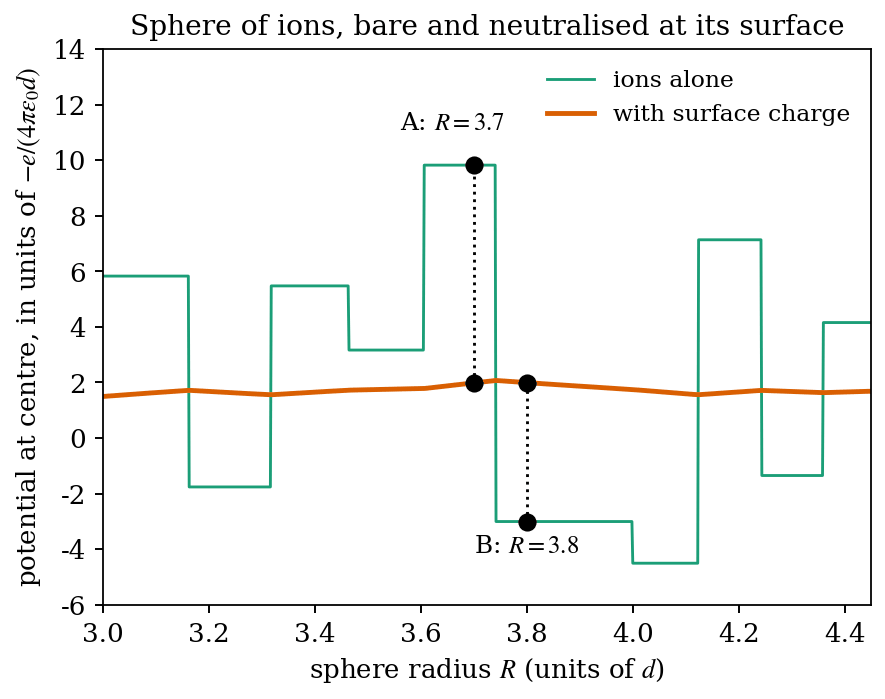

The sphere is cut from a rock-salt lattice of point ions $\pm e$, with nearest-neighbour distance $d$ and a positive ion at its centre. The potential plotted excludes that ion's own; the uniform surface charge cancels the sphere's total charge $Qe$, central ion included.

**1. What sign has $Q$ at A?**

Negative. The surface charge moves the point down the axis. Since the axis unit is negative, this raises the potential, so the added charge is positive.

**2. How large is $Q$ there?**

A surface charge $-Qe$ shifts the plotted value by $Q/R$. Multiply the dotted length at A by 3.7 and round to the nearest odd integer: $Q=-29$. It must be odd because ions pair up across the centre, leaving the central one single.

**3. How many ions enter between A and B?**

The dotted line at B gives $Q=+19$ in the same way. Only one step lies between the points, so one shell enters. Its ions are equidistant from the centre and share one sign: $19-(-29)=48$ positive ions.

**4. Is the sphere neutral where the curves cross?**

No. Every crossing lies on a vertical stroke, where a whole shell enters at once. $Q$ jumps from one odd number to another, skipping zero.